# Quantum capacitance in GaAs and in silicon

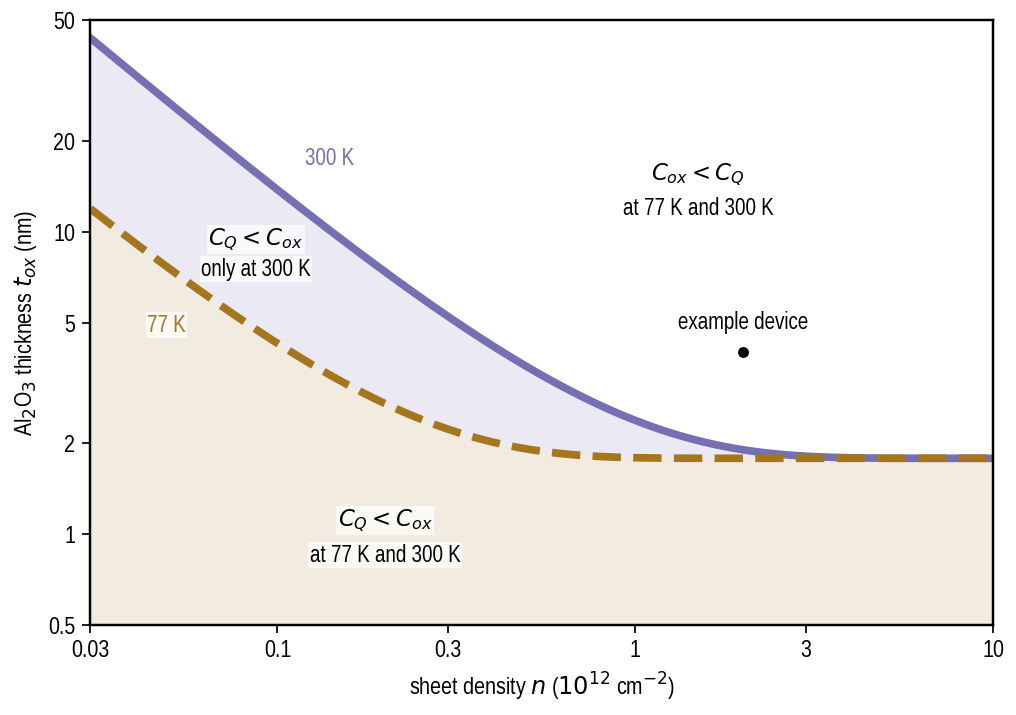

The map is calculated for electrons in GaAs, treated as a sheet of zero thickness with one parabolic subband of mass 0.067 (in free-electron masses). Each curve marks the Al₂O₃ thickness $t_b$ at which the oxide capacitance $C_{ox}$ equals the quantum capacitance $C_Q$, which measures how many electrons the channel accepts per rise in chemical potential. A low $C_Q$ puts the curve high.

Now replace GaAs by the (001) silicon inversion layer, keeping the oxide. Its lowest subband has two valleys with an in-plane mass of 0.19, so its density of states is larger by

$$\frac{2\times0.19}{0.067}\approx5.7 .$$

Where would silicon's 300 K curve run?

## What carries over: the slope

At the left of the figure, the solid curve falls almost as $1/n$. Here the electrons form a dilute classical gas. Adding a few of them raises the chemical potential by $kT\,dn/n$, whatever their mass or number of valleys, so $C_Q=e^2n/kT$.

Silicon therefore shares this line. Multiply thickness by density at the left edge of the solid curve: the product is about 1.3, with $t_b$ in nm and $n$ in $10^{12}\ \mathrm{cm^{-2}}$. That number belongs to 300 K and this oxide, and GaAs hardly enters it.

## What changes: the floor

At the right, both curves settle on one level. The gas is degenerate there, and $C_Q$ is fixed by the density of states alone. Read the height of that floor and divide it by 5.7. Silicon's floor comes out at about 0.3 nm, below the bottom of the plot.

The bend moves too. The sloping line meets a floor of height $t_\infty$ at the density $n_T=1.3/t_\infty$. For silicon this is about 4.3, well to the right of the bend in the solid curve. Silicon's curve thus keeps descending through densities at which GaAs has already levelled off.

## An estimate for silicon

For one subband, slope and floor join as

$$t_b=\frac{t_\infty}{1-e^{-n/n_T}} .$$

Take the density of the example device, $n=2$. For silicon at 300 K,

$$t_b\approx\frac{0.3}{1-e^{-2/4.3}}\approx0.8\ \mathrm{nm}.$$

For GaAs, drop vertically from the black dot to the solid curve, which lies at about 1.9 nm. A density of states 5.7 times larger has raised $C_Q$ by a factor of only about 2.4. Silicon has many more states to offer, but at this density and temperature most of the advantage is unused, because its electrons are still far from filling them.

Cooling recovers much of it. At 77 K, $n_T$ shrinks in proportion to temperature, to about 1.1, and silicon's $t_b$ drops to about 0.36 nm. Compare that with the dashed curve below the dot: the ratio is now close to 5.

Silicon's higher subbands, left out here, would also hold electrons at 300 K. With their spacings held fixed, they would move the estimate from 0.8 nm towards the classical line, which gives $1.3/2=0.65$ nm and cannot be undercut in this picture of independent electrons.

## From thickness to lost capacitance

Since $C_Q$ acts in series with the oxide, $t_b$ counts as extra oxide:

$$\frac{C}{C_{ox}}=\frac{t_{ox}}{t_{ox}+t_b}.$$

At the dot's oxide thickness of 4 nm and at 300 K, GaAs keeps $4/5.9\approx68\%$ of the oxide capacitance, and silicon $4/4.8\approx83\%$. These are the losses from filling the band only; the finite depth of a real electron layer adds another series term in both materials.

The same steps work for any single-subband channel under this oxide: scale the floor by the density of states, keep the slope, and find the new bend where they meet.